# How far can repeated nitrogen fills of a headspace lower the oxygen in hot water?

## Question

I have a rigid vessel with 10 L of water at 70 °C under 1 L of headspace. The water starts out saturated with air. I replace the headspace gas with nitrogen, seal the vessel, stir until gas and water are in equilibrium, and then repeat.

How does the dissolved oxygen depend on the number of rounds, and how many rounds bring it down to 1 µg/L? Is one large portion of nitrogen as good as several small ones? And what changes if the nitrogen itself contains 10 ppm of oxygen?

## Answer

Call the dissolved gas the solute. Let $c$ be its molar concentration in the liquid, of volume $V_L$, and $g$ its molar concentration in the headspace, of volume $V_G$. One *round* is a replacement of the headspace gas followed by equilibration, and $c_n$ is the value of $c$ after $n$ rounds. The results hold under these premises:

1. The temperature $T$ and the volume $V_L$ are constant, and $V_G$ is fixed while the vessel is sealed.
2. The gas is an ideal mixture. The solute obeys Henry's law, with a coefficient that is independent of its concentration, of the total pressure and of the other gases.
3. The solute does not react, and the walls neither pass, store nor release it.
4. Each round ends with both phases uniform and in equilibrium with each other.
5. No solute crosses the liquid surface while the headspace gas is being replaced. The replacement is complete, except in Problem 6.

### Problem 1. The partition ratio and the purge gas

*Write Henry's law as $c=Hp$, where $p$ is the partial pressure of the solute. Find the equilibrium ratio $L=c/g$. Then find the solute concentration $g_{\rm in}$ in a purge gas that is supplied at total pressure $P$, is saturated with water vapour of pressure $p_w$, and has a solute mole fraction $y$ in its dry part.*

**Solution.** In an ideal mixture $p=gRT$, with $R$ the gas constant. Henry's law becomes $c=HRT\,g$, so

$$L=\frac{c}{g}=HRT. \tag{1}$$

The ratio $L$ is dimensionless and is taken here as **liquid over gas**, so a small $L$ means a poorly soluble gas. The other gases do not appear in (1). A change of total pressure in the sealed vessel, as nitrogen dissolves or oxygen escapes, therefore leaves $L$ unchanged.

The dry part of the purge gas has the pressure $P-p_w$, and the solute contributes the fraction $y$ of it. Hence

$$g_{\rm in}=\frac{y\,(P-p_w)}{RT}. \tag{2}$$

### Problem 2. One round with solute-free gas

*Liquid of concentration $c_0$ is sealed under a headspace that contains no solute. Find $c_1$.*

**Solution.** At the moment of sealing the vessel holds the amount $c_0V_L$. At equilibrium the liquid holds $c_1V_L$, and by (1) the headspace holds $(c_1/L)V_G$. The amount is conserved:

$$c_0V_L=c_1V_L+\frac{c_1}{L}V_G.$$

Divide by $V_L$ and define the stripping factor $S$ and the retained fraction $q$:

$$S=\frac{V_G}{LV_L},\qquad q=\frac{1}{1+S},\qquad c_1=q\,c_0. \tag{3}$$

The factor $S$ is the equilibrium amount in the gas divided by the amount in the liquid. A headspace of volume $LV_L$ gives $S=1$ and takes up half of the solute. The volume $LV_L$ is thus the scale against which a portion of gas has to be measured.

### Problem 3. Repeating the round

*Find $c_n$ after $n$ rounds with solute-free gas. Check that the solute carried off in the gas accounts for the loss from the liquid.*

**Solution.** By premise 5, round $k$ begins with liquid of concentration $c_{k-1}$ under a solute-free headspace. This is the situation of Problem 2, and by premise 2 the fraction $q$ is the same at each concentration. So $c_k=q\,c_{k-1}$, and by induction

$$\boxed{\;\frac{c_n}{c_0}=\left(1+\frac{V_G}{LV_L}\right)^{-n}\;} \tag{4}$$

The logarithm of $c_n$ falls linearly with $n$, with slope $-\ln(1+S)$.

The headspace of round $k$ ends up with the amount $V_Gc_k/L=SV_Lc_0q^k$. Since $Sq=1-q$, the geometric series gives

$$\sum_{k=1}^{n}SV_Lc_0\,q^k=V_Lc_0\,Sq\,\frac{1-q^n}{1-q}=V_L\,(c_0-c_n),$$

which is the amount the liquid has lost.

### Problem 4. Solute in the purge gas

*Each fresh headspace now contains the solute at concentration $g_{\rm in}$. Find $c_n$, its limit for large $n$, and the conditions for reaching a target concentration $c_t<c_0$.*

**Solution.** The fresh gas adds the amount $g_{\rm in}V_G$ to the balance of round $k$:

$$c_{k-1}V_L+g_{\rm in}V_G=c_kV_L+\frac{c_k}{L}V_G.$$

Define $c_*$ as the concentration of liquid in equilibrium with the fresh gas. By (1) and (2),

$$c_*=Lg_{\rm in}=\frac{L\,y\,(P-p_w)}{RT}. \tag{5}$$

After division by $V_L$ the balance reads $(1+S)c_k=c_{k-1}+Sc_*$. Subtracting $(1+S)c_*$ from both sides leaves

$$c_k-c_*=\frac{c_{k-1}-c_*}{1+S}. \tag{6}$$

The excess over $c_*$ obeys the recursion of Problem 3, so

$$\boxed{\;c_n=c_*+(c_0-c_*)\left(1+\frac{V_G}{LV_L}\right)^{-n}\;} \tag{7}$$

For $y=0$ this reduces to (4). For $c_0>c_*$ the excess stays positive and tends to zero, so $c_*$ is a **floor** that is approached from above. For $c_0<c_*$ the liquid gains solute and approaches $c_*$ from below. The volumes do not appear in (5), so a larger headspace speeds the approach without moving the floor.

A target with $c_t\le c_*$ cannot be reached in a finite number of rounds. For $c_*<c_t<c_0$, taking logarithms in the condition $c_n\le c_t$ gives

$$n\ge\frac{\ln D}{\ln(1+S)},\qquad D=\frac{c_0-c_*}{c_t-c_*}. \tag{8}$$

Here $D>1$ is the factor by which the excess has to be reduced. If the number of rounds is prescribed instead, write (7) as $c_n=q^nc_0+(1-q^n)c_*$. The same condition then becomes a demand on purity:

$$c_*\le\frac{c_t-q^nc_0}{1-q^n}. \tag{9}$$

### Problem 5. Dividing a fixed supply of gas

*Let the headspace volume be adjustable between rounds, and let a total volume $V_{\rm tot}$ of purge gas, measured at $T$ and $P$, be available. How should it be divided? How much gas is needed to reduce the excess by the factor $D$?*

**Solution.** Let round $k$ have the stripping factor $S_k$. The sum of these factors is fixed at $S_{\rm tot}=V_{\rm tot}/(LV_L)$. The floor is the same in each round, so (6) gives

$$\ln\frac{c_0-c_*}{c_n-c_*}=\sum_{k=1}^{n}\ln(1+S_k)\le n\ln\left(1+\frac{S_{\rm tot}}{n}\right).$$

The inequality is Jensen's inequality for the strictly concave logarithm, and it becomes an equality when all $S_k$ are equal. For a given $n$, equal portions therefore remove the most solute.

To compare different $n$, treat $n$ as continuous and put $u=S_{\rm tot}/n$. Then

$$\frac{d}{dn}\left[n\ln\left(1+\frac{S_{\rm tot}}{n}\right)\right]=\ln(1+u)-\frac{u}{1+u}=\int_0^u\frac{t\,dt}{(1+t)^2}>0.$$

Dividing the same gas into more equal portions thus lowers the final excess. The gain is bounded, because

$$\lim_{n\to\infty}\left(1+\frac{S_{\rm tot}}{n}\right)^{-n}=e^{-S_{\rm tot}}.$$

Setting $(1+S_{\rm tot}/n)^n=D$ gives the gas needed with $n$ equal portions, and its limit for large $n$:

$$V_{\rm tot}(n)=nLV_L\left(D^{1/n}-1\right),\qquad V_{\min}=LV_L\ln D. \tag{10}$$

Since $e^x-1>x$ for $x=(\ln D)/n>0$, each finite $n$ needs more gas than $V_{\min}$. A single portion needs the volume $LV_L(D-1)$, which grows linearly with $D$, whereas $V_{\min}$ grows logarithmically.

### Problem 6. Incomplete replacement

*Return to a fixed $V_G$. Suppose that each replacement leaves a fraction $f$ of the old headspace gas behind, with $0\le f<1$, and supplies the fraction $1-f$ of a full fresh charge. The headspace before the first round is in equilibrium with $c_0$. Find $c_n$.*

**Solution.** Round $k$ now starts with the gas concentration $fc_{k-1}/L+(1-f)g_{\rm in}$. Putting this in place of $g_{\rm in}$ in the balance of Problem 4 gives

$$(1+S)\,c_k=(1+fS)\,c_{k-1}+(1-f)\,Sc_*.$$

Subtracting $(1+S)c_*$ from both sides turns the right side into $(1+fS)(c_{k-1}-c_*)$. Therefore

$$c_n=c_*+(c_0-c_*)\,q_f^{\,n},\qquad q_f=\frac{1+fS}{1+S}=f+\frac{1-f}{1+S}. \tag{11}$$

The floor is unchanged, but the retained fraction $q_f$ exceeds $f$ however large $S$ is made. In (8), $\ln(1+S)$ is replaced by $-\ln q_f$.

### Problem 7. Oxygen, nitrogen and water at 70 °C

*Take $V_L$ = 10 L, $V_G$ = 1 L and $T$ = 343.15 K. Model oxygen in water by an assumed ratio $L$ = 0.02 and an assumed water vapour pressure $p_w$ = 30 kPa. Model air by an assumed oxygen mole fraction $x_0$ = 0.21 in its dry part. Both the air that saturated the water and the nitrogen are saturated with water vapour at a total pressure $P$ = 100 kPa. The dry part of the nitrogen contains 10 ppm of oxygen by moles, and the mass of an oxygen molecule is 32 amu.*

*For a target of 1 µg/L, find (a) the starting concentration and the floor, (b) the number of rounds, (c) the purity required, (d) the gas needed with different divisions, and (e) the effect of an assumed leftover fraction $f$ = 0.2.*

**Solution.** The numbers below rest on the assumed parameters and are results of this model. Molar concentrations are converted to mass concentrations by multiplying by the molar mass, which leaves the form of (7) to (11) unchanged.

**(a)** Equation (5), with $x_0$ in place of $y$, gives the air-saturated concentration $c_0$ = 3.30 mg/L. With the oxygen fraction of the nitrogen it gives the floor $c_*$ = 0.157 µg/L. The two gases share the same $T$, $P$ and $p_w$, so

$$\frac{c_*}{c_0}=\frac{y}{x_0}.$$

This ratio is 4.76 × 10⁻⁵, and it is independent of the values assumed for $L$ and $p_w$.

**(b)** Equation (3) gives $S$ = 5. Each round divides the excess by 6, which removes 83.3 % of it. Equation (7) gives the following concentrations in µg/L for three grades of nitrogen.

| Rounds $n$ | Oxygen-free | 10 ppm oxygen | 100 ppm oxygen |
|---|---|---|---|
| 1 | 550 | 550 | 551 |
| 2 | 91.6 | 91.7 | 93.1 |
| 3 | 15.3 | 15.4 | 16.8 |
| 4 | 2.54 | 2.70 | 4.11 |
| 5 | 0.424 | 0.581 | 1.99 |
| 6 | 0.0707 | 0.228 | 1.64 |
| 7 | 0.0118 | 0.169 | 1.58 |
| $\infty$ | 0 | 0.157 | 1.57 |

For the 10 ppm gas, $D$ = 3910, and (8) requires $n\ge$ 4.62. **Five rounds** meet the target and leave 0.581 µg/L. From the sixth round on, the excess is smaller than the floor, so further rounds cannot halve the concentration reached there.

The dissolved oxygen $c_n$ from (7) is plotted on a logarithmic axis against the number of rounds for the three grades of nitrogen, with $S$ = 5 and $c_0$ = 3.30 mg/L, and with the curves drawn continuously between whole values of $n$. Oxygen-free gas gives a straight line, which the other two curves follow at first before they level off at their floors. The 10 ppm curve crosses the target of 1 µg/L between the fourth and fifth rounds, whereas the 100 ppm curve flattens above it at 1.57 µg/L.

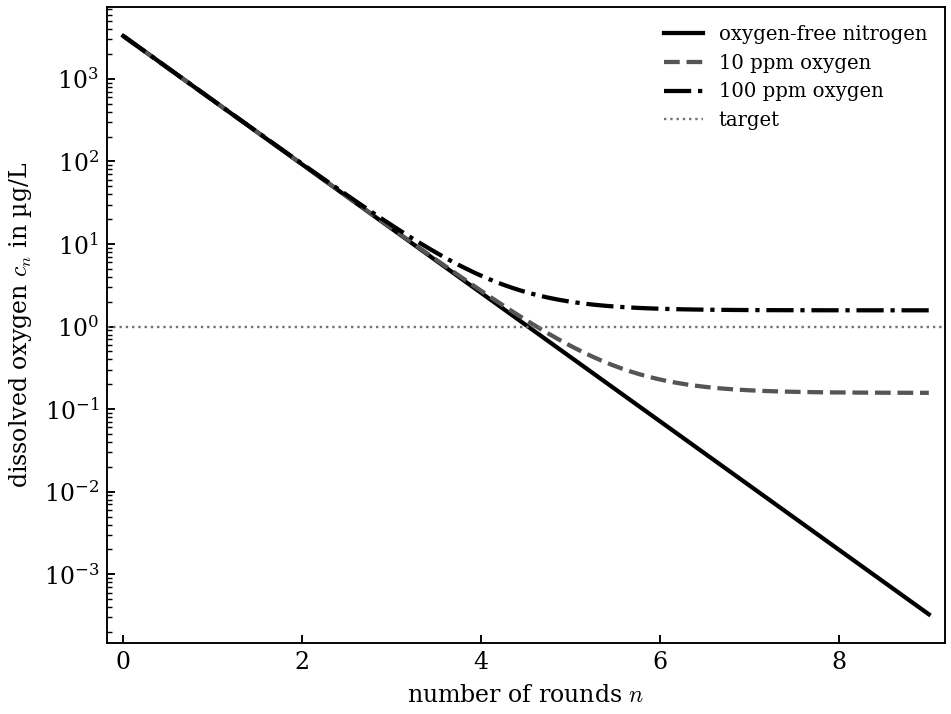

**(c)** By (5), the floor equals the target at an oxygen fraction of 63.7 ppm. The 100 ppm gas lies above this limit and fails for any number of rounds. To meet the target within five rounds, (9) requires $c_*\le$ 0.576 µg/L, which corresponds to at most 36.7 ppm of oxygen in the nitrogen.

**(d)** The volume scale is $LV_L$ = 0.200 L. For the 10 ppm gas, (10) gives the total volumes that just reach the target.

| Equal portions | Total gas in L |
|---|---|
| 1 | 782 |
| 2 | 24.6 |
| 5 | 4.23 |
| 10 | 2.57 |
| $\infty$ | 1.65 |

A single portion needs 185 times as much gas as five equal portions. The five fills of the given headspace use 5 L, which is more than the five-portion entry because they end below the target.

**(e)** With the leftover fraction $f$ = 0.2, equation (11) raises the retained fraction from $q$ = 0.167 to $q_f$ = 0.333. The condition on the number of rounds becomes $n\ge$ 7.53. The model vessel then needs eight rounds instead of five and ends at 0.660 µg/L, above the same floor of 0.157 µg/L.